# Appendix: Stiffness and drag of a torsion pendulum from minimum-work data

## A.1 Model and data

A brass bob hangs in oil from a torsion wire whose upper end is turned to a prescribed angle $\lambda(t)$. Angles are in radians and count as pure numbers. At bob angle $\theta$ the wire stores the energy $U=\tfrac12k(\theta-\lambda)^2$. The oil exerts a drag torque $-\gamma\dot\theta$ and a thermal torque of zero mean. The model takes $k$ and $\gamma$ as positive constants and omits inertia, so the mean angle $u=\langle\theta\rangle$ obeys

$$\tau\dot u+u=\lambda,\qquad \tau=\gamma/k. \tag{A1}$$

For $t<0$ the pendulum is in equilibrium at $\lambda=0$, so $u(0)=0$. For $t>t_f$ the upper end rests at $\lambda_f>0$. In between, $\lambda$ is piecewise smooth and may jump, while $\theta$ is continuous. The work done on the pendulum is $\int\dot\lambda\,(\partial U/\partial\lambda)\,dt$, each jump contributing the change of $U$ at fixed $\theta$. Its mean is denoted by $W$.

The data refer to linear ramps that begin and end with a jump of height $h$:

$$\lambda_h(t)=h+(\lambda_f-2h)\frac{t}{t_f},\qquad 0<t<t_f. \tag{A2}$$

The total angle is $\lambda_f$ = 0.500 rad. For each of five durations, $h$ is scanned from 0 to $\lambda_f/2$ in steps of $\Delta h$ = 0.005 rad, and the lowest mean work is recorded. The values below are made for this exercise and rounded to three figures.

| $i$ | Duration $t_i$ (s) | Lowest mean work $W_i$ (µJ) |
|---|---|---|
| 1 | 2 | 19.6 |
| 2 | 6 | 14.7 |
| 3 | 15 | 10.3 |
| 4 | 40 | 5.21 |
| 5 | 100 | 2.47 |

Each $W_i$ carries an independent error of zero mean and relative standard deviation $\varepsilon$ = 2 %. The durations are taken as free of error. The problem is to infer $k$, $\gamma$ and $\tau$ with their uncertainties.

## A.2 The minimum-work protocol

Between jumps the mean power is $k(\lambda-u)\dot\lambda$. Writing $\dot\lambda=d(\lambda-u)/dt+\dot u$ and using (A1) gives

$$k(\lambda-u)\dot\lambda=\frac{d}{dt}\left[\frac k2(\lambda-u)^2\right]+\gamma\dot u^2 .$$

A jump leaves the distribution of $\theta$ unchanged, so its mean work is the change of the same bracket. The bracket vanishes before the protocol starts, and the sum of all contributions is

$$W[u]=\gamma\int_0^{t_f}\dot u^2\,dt+\frac k2\,[\lambda_f-u(t_f)]^2. \tag{A3}$$

The end value $u(t_f)$ is free. For a variation $\eta(t)$ with $\eta(0)=0$ about a smooth path, integration by parts gives the first variation

$$\delta W=-2\gamma\int_0^{t_f}\ddot u\,\eta\,dt+\big(2\gamma\dot u(t_f)-k[\lambda_f-u(t_f)]\big)\,\eta(t_f).$$

It vanishes for every $\eta$ if $u$ satisfies the Euler–Lagrange equation $\ddot u=0$ and the natural boundary condition $2\tau\dot u(t_f)=\lambda_f-u(t_f)$. The stationary mean angle is therefore linear in time, and (A1) supplies the protocol that produces it:

$$u_*(t)=\frac{\lambda_f\,t}{t_f+2\tau},\qquad \lambda_*(t)=\frac{\lambda_f\,(t+\tau)}{t_f+2\tau},\qquad 0<t<t_f. \tag{A4}$$

This protocol starts above 0 and ends below $\lambda_f$ by the same amount $h_*$, so it jumps at both ends. The jump height and the work from (A3) are

$$h_*=\frac{\lambda_f\,\tau}{t_f+2\tau},\qquad W_*=\frac{\gamma\lambda_f^2}{t_f+2\tau}. \tag{A5}$$

Since (A3) is quadratic and its first variation vanishes at $u_*$,

$$W[u_*+\eta]=W_*+\gamma\int_0^{t_f}\dot\eta^2\,dt+\frac k2\,\eta(t_f)^2. \tag{A6}$$

The added terms are positive unless $\eta\equiv0$, so $u_*$ is the unique global minimiser. The protocol (A4) is the member $h=h_*$ of the family (A2), and $0<h_*<\lambda_f/2$. The scanned range thus contains the optimum whatever the value of $\tau$.

## A.3 The cost of a wrong jump

A jump of any other height changes the protocol by $(h-h_*)(1-2t/t_f)$. The response from (A1) is

$$\eta(t)=(h-h_*)\left[\Big(1+\frac{2\tau}{t_f}\Big)\big(1-e^{-t/\tau}\big)-\frac{2t}{t_f}\right].$$

Inserting it in (A6), with $s=t_f/\tau$, gives

$$W(h)=W_*+k\,g(s)\,(h-h_*)^2,\qquad g(s)=1-\frac{4}{s^2}\left[1-\Big(1+\frac s2\Big)^2e^{-s}\right]. \tag{A7}$$

Here $g>0$ by (A6), and $g<1$ because $e^{s/2}>1+s/2$. One point of the scan lies within $\Delta h/2$ of $h_*$. The lowest mean work in the scan therefore exceeds $W_*$ by a fraction smaller than

$$B=\frac{k(\Delta h/2)^2}{W_*}=(s+2)\left(\frac{\Delta h}{2\lambda_f}\right)^2. \tag{A8}$$

## A.4 Inversion

We identify $W_i$ with $W_*(t_i)$ and evaluate the bound (A8) afterwards. By (A5), the quantity $y=\lambda_f^2/W_*$ is linear in the duration:

$$y=a\,t_f+b,\qquad a=\frac1\gamma,\qquad b=\frac2k. \tag{A9}$$

To first order in $\varepsilon$, the value $y_i=\lambda_f^2/W_i$ has standard deviation $\varepsilon y_i$. We therefore minimise $\chi^2=\sum_iw_i(y_i-at_i-b)^2$ with weights $w_i=(\varepsilon y_i)^{-2}$. Define

$$S=\sum_iw_i,\qquad \bar t=\frac1S\sum_iw_it_i,\qquad \bar y=\frac1S\sum_iw_iy_i,\qquad D=\sum_iw_i(t_i-\bar t)^2 .$$

Setting both derivatives of $\chi^2$ to zero gives

$$a=\frac1D\sum_iw_i(t_i-\bar t)\,y_i,\qquad b=\bar y-a\bar t. \tag{A10}$$

The data yield $\bar t$ = 7.24 s, $a$ = 907 J⁻¹ s⁻¹ and $b$ = 1.11 × 10⁴ J⁻¹, with $\chi^2$ = 3.5 for three degrees of freedom. The parameters follow as $\gamma=1/a$, $k=2/b$ and $\tau=b/2a$.

## A.5 Propagation of errors

All errors are propagated to first order. A change of the weights multiplies residuals that are themselves of first order, so the weights may be held fixed. Data errors $\delta y_i$ with $\langle\delta y_i\,\delta y_j\rangle=\delta_{ij}/w_i$ then produce

$$\delta\bar y=\frac1S\sum_iw_i\,\delta y_i,\qquad \delta a=\frac1D\sum_iw_i(t_i-\bar t)\,\delta y_i .$$

These have variances $1/S$ and $1/D$, and they are uncorrelated because $\sum_iw_i(t_i-\bar t)=0$. The parameter errors are

$$\frac{\delta\gamma}{\gamma}=-\gamma\,\delta a,\qquad \frac{\delta k}{k}=-\frac k2(\delta\bar y-\bar t\,\delta a),\qquad \delta\tau=\frac\gamma2\big[\delta\bar y-(\bar t+2\tau)\,\delta a\big].$$

Squaring and averaging gives the standard deviations

$$\frac{\sigma_\gamma}{\gamma}=\frac{\gamma}{\sqrt D},\qquad \frac{\sigma_k}{k}=\frac k2\sqrt{\frac1S+\frac{\bar t^{\,2}}{D}},\qquad \sigma_\tau=\frac\gamma2\sqrt{\frac1S+\frac{(\bar t+2\tau)^2}{D}}. \tag{A11}$$

The inferred parameters of the model are:

| Parameter | Value | Relative standard deviation |
|---|---|---|
| $\gamma$ | 0.00110 N m s | 1.8 % |
| $k$ | 1.80 × 10⁻⁴ N m | 2.0 % |
| $\tau$ | 6.12 s | 3.2 % |

The correlation coefficient of $\gamma$ and $k$ is $\rho=-\bar t/\sqrt{\bar t^{\,2}+D/S}$, which equals −0.53. Being negative, it makes the relative error of $\tau=\gamma/k$ larger than the quadrature sum of the other two.

The bound (A8) is largest at the longest duration. With the fitted $\tau$ it is 0.046 % there, less than a tenth of $\varepsilon$.

Calibration errors act on all points together. If every work is misread by a factor $f_W$ and the angle $\lambda_f$ by a factor $f_\lambda$, then all $y_i$, and with them $a$ and $b$, are multiplied by $f_\lambda^2/f_W$. The inferred $\gamma$ and $k$ are multiplied by $f_W/f_\lambda^2$, and $\tau$ is unchanged.

The effect of the choice of durations follows from a pair $t_A<t_B$. Their work ratio $r=W_A/W_B=(t_B+2\tau)/(t_A+2\tau)$ has relative error $\sqrt2\,\varepsilon$ and gives $\tau=(t_B-rt_A)/[2(r-1)]$. Differentiation with respect to $r$ yields

$$\frac{\sigma_\tau}{\tau}=\sqrt2\,\varepsilon\left(1+\frac{t_A}{2\tau}\right)\frac{t_B+2\tau}{t_B-t_A}. \tag{A12}$$

The last two factors both exceed 1, and the lower limit $\sqrt2\,\varepsilon$ is approached for $t_A\ll\tau\ll t_B$. In that limit $W_A\to k\lambda_f^2/2$ fixes the stiffness and $W_B\simeq\gamma\lambda_f^2/t_B$ fixes the drag.

The minimum work bends from the plateau $k\lambda_f^2/2$ = 22.5 µJ towards a $1/t_f$ decay as the duration grows past $\tau$ = 6.12 s, and the five measured durations span this bend. The figure shows the data with $W_*$ from (A5), drawn for the fitted $k$ and $\gamma$ and for $\lambda_f$ = 0.500 rad. The ramp without jumps, $h=0$ in (A7), costs more at every duration but approaches $W_*$ in both limits.

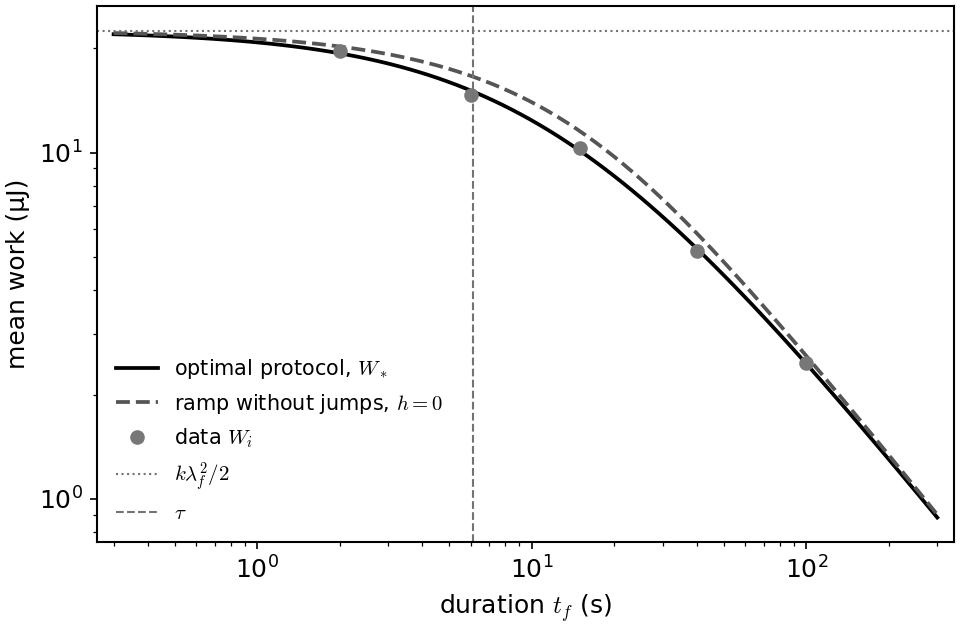

## A.6 The inferred protocol at a new duration

For a duration that was not measured, (A5) and (A9) predict the optimal jump and the minimum work, with standard deviations

$$\sigma_h=\frac{\lambda_f\,t_f}{(t_f+2\tau)^2}\,\sigma_\tau,\qquad \frac{\sigma_W}{W_*}=\frac{1}{at_f+b}\sqrt{\frac1S+\frac{(t_f-\bar t)^2}{D}}. \tag{A13}$$

At $t_f$ = 20 s the jump is $h_*$ = 0.0949 ± 0.0019 rad and the work is $W_*$ = 8.55 ± 0.08 µJ. The ramp without jumps, $h=0$, costs 9.72 µJ by (A7), so the optimal jumps save $kgh_*^2$ = 1.18 µJ.

A protocol built from the inferred $\tau$ misses the true optimal jump by a mean square $\sigma_h^2$, and by (A7) it costs on average $kg\sigma_h^2$ more than the minimum. The expected fraction of the saving lost through the errors in the data is therefore $(\sigma_h/h_*)^2$, which is 0.040 %.